\section*{Charge pumping with one trap: the current and its energy window}

\textbf{Model.} I put one interface trap into a long-channel Si n-MOSFET and drive the gate with trapezoidal pulses of frequency $f$, amplitude $\Delta V_g$, fall time $t_f$ and rise time $t_r$. The trap holds zero or one electron. Its level $E$ is fixed in one device and uniformly distributed over the gap $E_g$ in an ensemble of devices. I place the intrinsic level $E_i$ at midgap, take $q>0$, and count $I_{cp}$ as the magnitude of the dc substrate current.

My premises are:
\begin{itemize}
\item Above $V_T$ the trap fills completely with an electron; below $V_{FB}$ it fills completely with a hole.
\item Between $V_{FB}$ and $V_T$ there is no capture. The falling edge allows electron emission, the rising edge hole emission.
\item Channel electrons and emitted electrons return to source and drain; emitted holes return to the substrate.
\end{itemize}
With unit degeneracy factor and a common thermal velocity $v_{th}$, the emission rates are
\begin{equation}
e_n=v_{th}\sigma_n n_i\,e^{(E-E_i)/kT},\qquad
e_p=v_{th}\sigma_p n_i\,e^{-(E-E_i)/kT}.
\end{equation}
The gate voltage is linear in time on each edge, so the times available for emission are
\begin{equation}
t_e=t_f\frac{|V_T-V_{FB}|}{\Delta V_g},\qquad
t_h=t_r\frac{|V_T-V_{FB}|}{\Delta V_g}.
\end{equation}

\textbf{One cycle.} Let $s_n$ be the probability that the electron survives the falling edge, and $s_p$ the probability that the hole survives the rising edge. The channel supplies $s_p$ electrons and gets $1-s_n$ back. The substrate supplies $s_n$ holes and gets $1-s_p$ back. Both balances give the same number of recombined pairs,
\begin{equation}
N(E)=s_n+s_p-1 .
\end{equation}

\textbf{Sharp emission clock.} I now let a carrier leave exactly when the elapsed time reaches the reciprocal of its emission rate. Then $s_n=1$ for $e_nt_e<1$ and $s_n=0$ for $e_nt_e>1$; likewise for $s_p$ with $e_pt_h$. The two edges of the window are
\begin{equation}
E_e=E_i+kT\ln\frac{1}{v_{th}\sigma_n n_i t_e},\qquad
E_h=E_i-kT\ln\frac{1}{v_{th}\sigma_p n_i t_h}.
\end{equation}
For $E_h<E_e$, a level between them pumps one charge per cycle and a level outside pumps none. The window width is
\begin{equation}
\Delta E=E_e-E_h=2kT\ln\frac{1}{v_{th}n_i\sqrt{\sigma_n\sigma_p t_e t_h}} .
\end{equation}
If both edges lie in the gap, the ensemble mean of $N$ is $\Delta E/E_g$, and the mean current of the one-trap device is
\begin{equation}
\overline{I_1}=qf\,\frac{\Delta E}{E_g}.
\end{equation}

\textbf{General statement.} A gate area $A$ with uniform density $D_{it}$, per unit area and unit energy, contains $AD_{it}E_g$ independent traps. Multiplying $\overline{I_1}$ by this number cancels $E_g$:
\begin{equation}
I_{cp}=2qfAD_{it}kT\ln\frac{1}{v_{th}n_i\sqrt{\sigma_n\sigma_p t_e t_h}} .
\end{equation}
The one-trap ensemble therefore reproduces the general formula exactly under the sharp clock.

\textbf{Numbers.} I set $T=300$~K, $f=100$~kHz, $t_f=200$~ns, $t_r=100$~ns and gate levels of $-2$~V and $2$~V. The gap is $1.12$~eV (compiled value, Wing 2021). My assumed model parameters are $V_T=0.6$~V, $V_{FB}=-0.9$~V, $v_{th}=100000$~m/s, $n_i=0.01$~$\mu$m$^{-3}$, $\sigma_n=0.1$~nm$^2$ and $\sigma_p=0.01$~nm$^2$. They give:

\begin{center}
\begin{tabular}{ll}
$t_e$, $t_h$ & 75~ns, 37.5~ns\\
$E_e-E_i$ & 0.305~eV\\
$E_i-E_h$ & 0.383~eV\\
$\Delta E$ & 0.688~eV\\
$qf$, one level inside the window & 16.0~fA\\
$\overline{I_1}$, ensemble mean & 9.84~fA
\end{tabular}
\end{center}

Both edges lie inside the gap. For a channel of 50~$\mu$m by 10~$\mu$m and an assumed $D_{it}=100$~$\mu$m$^{-2}$eV$^{-1}$, the model current is $I_{cp}=551$~pA.

\textbf{Exponential emission.} Next I replace the clock by first-order decay at constant rates: $s_n=e^{-e_nt_e}$ and $s_p=e^{-e_pt_h}$. Write $x=(E-E_i)/kT$, $a=v_{th}\sigma_nn_it_e$ and $b=v_{th}\sigma_pn_it_h$. For large $\Lambda$,
\begin{equation}
\int_{-\Lambda}^{\Lambda}e^{-ae^x}dx=\Lambda-\ln a-\gamma+o(1),
\end{equation}
where $\gamma$ is Euler's constant. The hole term gives the same expression with $b$ for $a$, and the $-1$ in $N$ removes $2\Lambda$. With the uniform density extended to all energies, the effective width is
\begin{equation}
\Delta E_{\rm exp}=kT\int_{-\infty}^{\infty}\left(e^{-ae^x}+e^{-be^{-x}}-1\right)dx
=\Delta E-2\gamma kT .
\end{equation}
This is 0.658~eV here; numerical integration over the gap alone gives 0.658~eV. The logarithmic formula thus belongs to the sharp clock, and exponential emission subtracts $\gamma$ from its logarithm.

The plot below shows $N(E)$ for exponential emission across the gap, at the temperature, edge times and model parameters set above; the vertical lines mark the edges $E_h$ and $E_e$ of the sharp clock, which gives $N=1$ between them and $N=0$ outside. The exponential curve is flat near one in the middle of the window, falls to 0.37 at each sharp edge and leaves a short tail beyond it.

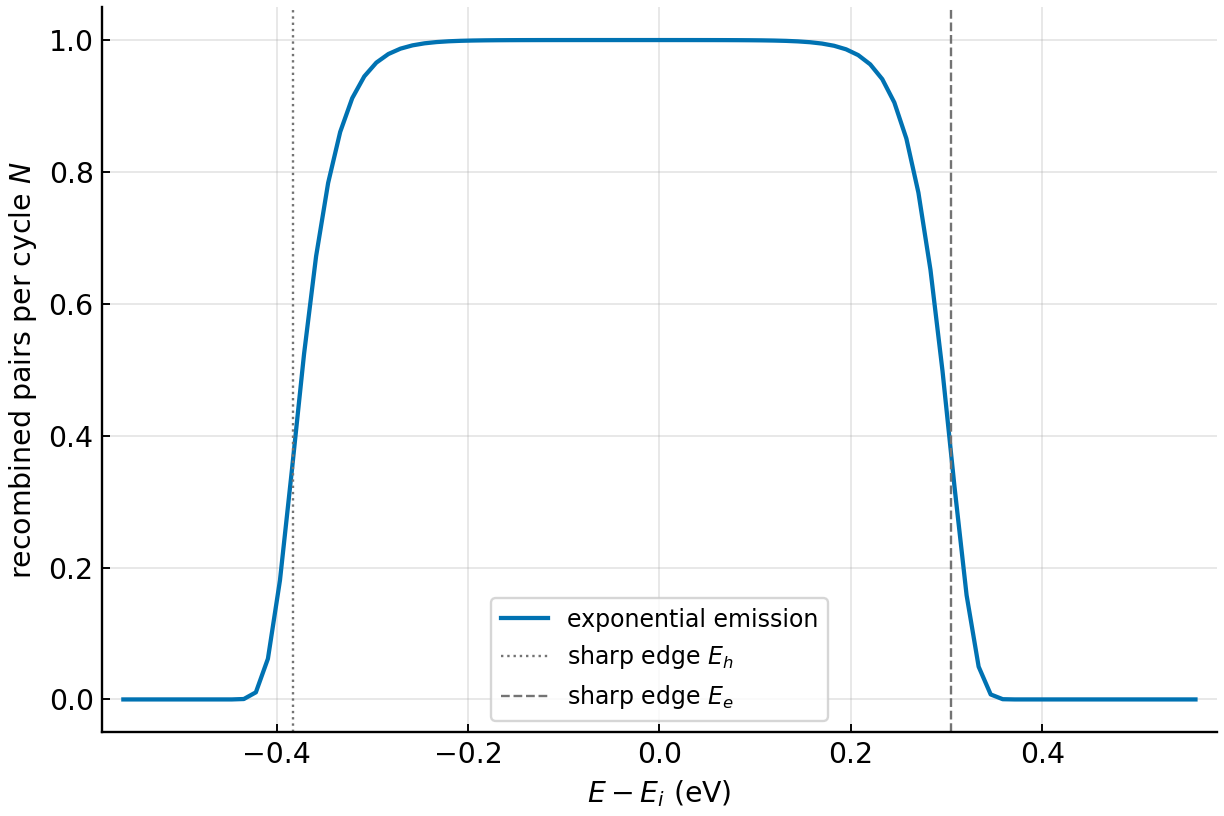

\textbf{Consequence.} Doubling both edge times at fixed $f$ lowers either width by $2kT\ln2$. The current falls by
\begin{equation}
\delta I=2qfAD_{it}kT\ln2,
\end{equation}
which is 28.7~pA here. The cross sections and $\gamma$ cancel, so this difference yields $D_{it}$ without them.